SCREENED PROTON IN A METAL: THE YUKAWA POTENTIAL, AN EXPONENTIAL TRIAL AND THE MOTT CRITERION

Student: At what electron density does a proton in a metal lose its bound electron?

Lecturer: Take a proton in an aluminium wiring line and replace the metal by jellium: free electrons of mean density n on a rigid, uniform positive background, at zero temperature, with paired spins. The gas screens the proton. The question is whether one electron has a bound state in the screened potential.

I use atomic units: ħ = mₑ = e²/(4πε₀) = 1, lengths in Bohr radii a_B, energies in hartree. With q the inverse screening length, the Hamiltonian is

H = −½∇² − e^(−qr)/r.

The trial function is ψ = e^(−ar) with a > 0. Two derivations will each give three results:

(i) E(a) = a²/2 − 4a³/(2a + q)²
(ii) E(a) < 0 for some a if and only if q < 1
(iii) with Thomas–Fermi screening, q < 1 means n^(1/3) a_B < 0.254

Student: E(a) is an upper bound on the lowest energy. Why would it prove binding?

Lecturer: The potential vanishes at infinity, so the continuum starts at zero energy. If an upper bound is negative, the lowest energy is negative too. It then lies below the continuum and belongs to a normalisable state.

FIRST DERIVATION: POSITION SPACE

Student: You wrote down the Yukawa form. Where does it come from?

Lecturer: Let φ(r) be the electrostatic potential of the proton and the gas's response, so that an electron has potential energy −φ. In the Thomas–Fermi picture the gas at each point fills its levels up to a common chemical potential. The local Fermi energy is then μ + φ, where μ = k_F²/2 is its value far away. A free gas has density

n(μ) = (2μ)^(3/2)/(3π²).

For φ ≪ μ the density rises by δn = Dφ, with

D = dn/dμ = (2μ)^(1/2)/π² = k_F/π².

Poisson's equation becomes

∇²φ = −4πδ(r) + 4πDφ.

The solution that vanishes at infinity is φ = e^(−qr)/r, with

q² = 4πD = 4k_F/π.

Student: Now the energy.

Lecturer: The norm is ∫ψ² d³r = 4π∫₀^∞ r² e^(−2ar) dr = π/a³. Since |∇ψ|² = a²ψ², the kinetic energy ½∫|∇ψ|² d³r divided by the norm is a²/2. The potential energy is

−(a³/π) · 4π ∫₀^∞ r e^(−(2a+q)r) dr = −4a³/(2a + q)².

The sum is result (i).

Student: Do you have to minimise a cubic to find the threshold?

Lecturer: No, the sign is enough. Divide E(a) < 0 by a²/2 and rearrange:

(2a + q)² < 8a, or 4a² + 4(q − 2)a + q² < 0.

This parabola in a opens upward, so it is negative somewhere exactly when it has two distinct real roots. Its discriminant is

16(q − 2)² − 16q² = 64(1 − q),

which is positive for q < 1.

Student: The roots could sit at negative a, where the trial function blows up.

Lecturer: Their sum is 2 − q and their product is q²/4. For 0 < q < 1 both are positive, so both roots are positive. That proves (ii).

For (iii), q < 1 means k_F < π/4. With k_F = (3π²n)^(1/3),

n^(1/3) a_B < π/[4(3π²)^(1/3)] = 0.254.

SECOND DERIVATION: MOMENTUM SPACE

Student: I would trust that more if it came out without Poisson's equation and without the same integrals.

Lecturer: Then obtain the screening by minimising an energy. The kinetic energy density of the gas is

t(n) = (3/10)(3π²)^(2/3) n^(5/3), with t″(n) = π²/k_F.

Let δn(k) be the Fourier transform of the density change, which is real because the proton sits at the origin. At fixed chemical potential the terms t′(n)δn and −μδn cancel. To second order the energy change is

∫ d³k/(2π)³ { ½[4π/k² + π²/k_F] δn(k)² − (4π/k²) δn(k) }.

The terms are, in order, the repulsion within the cloud, the kinetic cost and the attraction to the proton. Setting the derivative with respect to δn(k) to zero gives

δn(k) = (4π/k²)/(4π/k² + π²/k_F) = q²/(k² + q²), with q² = 4k_F/π.

The proton and its cloud together carry the charge 1 − δn(k) = k²/(k² + q²). An electron therefore has the potential energy −4π/(k² + q²), which is the Fourier transform of −e^(−qr)/r.

Student: And the trial function?

Lecturer: Normalised, its momentum distribution is 8a⁵/[π²(k² + a²)⁴]. The kinetic energy is

(16a⁵/π) ∫₀^∞ k⁴/(k² + a²)⁴ dk = (16a⁵/π) · π/(32a³) = a²/2.

The Fourier transform of the normalised density |ψ|² is 16a⁴/(k² + 4a²)². The potential energy is therefore

−(2/π) ∫₀^∞ k²/(k² + q²) · 16a⁴/(k² + 4a²)² dk.

Student: That integral is not obvious.

Lecturer: Start from

∫₀^∞ k² dk/[(k² + q²)(k² + b²)] = π/[2(q + b)],

which follows from partial fractions. Differentiate with respect to b and divide by −2b:

∫₀^∞ k² dk/[(k² + q²)(k² + b²)²] = π/[4b(q + b)²].

With b = 2a the potential energy is −(2/π) · 16a⁴ · π/[8a(2a + q)²] = −4a³/(2a + q)². This is (i) again.

Student: You also promised a different argument for the threshold.

Lecturer: Use the identity (2a + q)² = 8aq + (2a − q)². It gives (2a + q)² ≥ 8aq, and hence

E(a) ≥ (a²/2)(1 − 1/q), with equality at a = q/2.

If q ≥ 1, the right side is never negative. If q < 1, the choice a = q/2 gives a negative energy. That is (ii).

For q = 3/4 the energy dips below zero between two positive values of a, for q = 1 it only touches zero at a = 1/2, and for q = 5/4 it stays above zero at every a > 0. The curves show E(a) from (i), each at a fixed q, and the horizontal line marks the edge of the continuum.

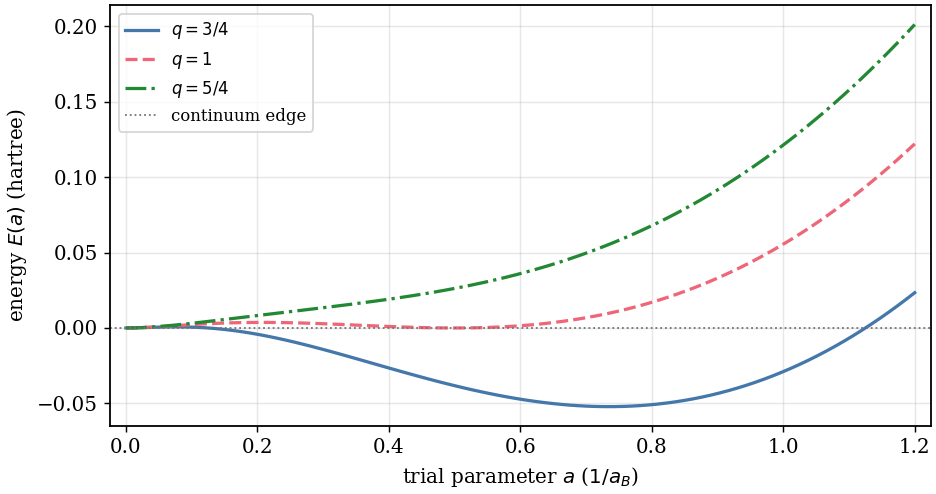

For the density, cube q² = (4/π)(3π²n)^(1/3) to get q⁶ = 192n/π. Then q < 1 means n < π/192 in atomic units, so n^(1/3) a_B < (π/192)^(1/3) = 0.254. This is (iii).

A PROTON IN ALUMINIUM-LIKE JELLIUM

Student: Put in a density.

Lecturer: I assume n = 1.8 × 10²³ cm⁻³ for the model metal. Then n^(1/3) a_B = 0.299 and q = 1.08 in units of 1/a_B.

Student: That is above 1. So the proton binds nothing?

Lecturer: That does not follow. For this q no exponential has negative energy, but another trial function may. Set x = qr and write the wave function as u(x)/x with u(0) = 0. The energy is negative when

q < W/T, with W = ∫₀^∞ (e^(−x)/x) u² dx and T = ½∫₀^∞ (du/dx)² dx.

Try u = 1 − e^(−x). Then W = ln(4/3) and T = 1/4, so binding is proved for q < 4 ln(4/3) = 1.15. The model metal lies below that value, so its proton does bind an electron.

Student: Your u tends to 1 at infinity. It cannot be normalised.

Lecturer: Multiply it by e^(−εx) with a small ε > 0. The product is normalisable, and W and T tend to the values above as ε → 0. If q is below the limiting ratio, a small enough ε keeps the energy negative.

Student: Then where is the threshold of the Yukawa potential itself?

Lecturer: It is the least upper bound q_c of W/T over all u. Combine the functions 1 − e^(−jx) with j = 1 to 7. The ratio becomes the matrix problem Wc = λTc, with

T_ij = ij/[2(i + j)], W_ij = ln[(1 + i)(1 + j)/(1 + i + j)].

The largest eigenvalue gives the lower bound 1.1906.

For an upper bound, write the zero-energy equation as

u(x) = (2/q) ∫₀^∞ min(x, y) (e^(−y)/y) u(y) dy.

Its solutions exist for a sequence of values q₁ = q_c > q₂ > …, and the trace of the squared, symmetrised kernel gives

Σ q_m² = 8 ∫₀^∞ (e^(−x)/x)[1 − (1 + x)e^(−x)] dx = 8(ln 2 − ½).

By the min-max theorem the other six matrix eigenvalues are lower bounds on q₂ to q₇. Subtracting their squares from the sum leaves q_c² plus a non-negative remainder, so q_c is at most 1.1913. To three figures q_c = 1.19.

Student: What does that do to the density criterion?

Lecturer: Since n^(1/3) is proportional to q², the limit rises by the factor q_c², from 0.254 to 0.36. The model metal lies between the two. The exponential trial gives a sufficient condition for binding, and this example shows that it is not a necessary one.

WHAT EACH ROUTE ASSUMES

Student: Your first route needed φ ≪ μ, yet φ diverges at the proton.

Lecturer: Yes. In the model metal φ exceeds μ inside r = 0.89 a_B, so the premise fails there. The binding found above belongs to the linearised model.

Student: Does the second route escape that?

Lecturer: No. It expands the energy to second order in the density change, which requires δn ≪ n. Since D/n = 3/(2μ), linear response gives δn/n = 3φ/(2μ). The two conditions therefore fail in the same region.

The first route assumes:
– a local Fermi energy μ + φ at each point;
– a density linear in φ;
– Poisson's equation with a potential that vanishes at infinity.

The second route assumes:
– a kinetic energy that depends on the local density alone, through t(n);
– an energy quadratic in δn;
– a minimum of that energy at fixed chemical potential.

Both assume:
– a rigid background, zero temperature, paired spins and the free-electron mass;
– a gas without exchange, correlation or density-gradient terms;
– one extra electron moving in a static potential that does not respond to it;
– for (i) to (iii), the exponential trial function.

Student: So what does their agreement tell me?

Lecturer: It checks the screening length, the two expectation values and the threshold by separate calculations. It does not test the shared premises.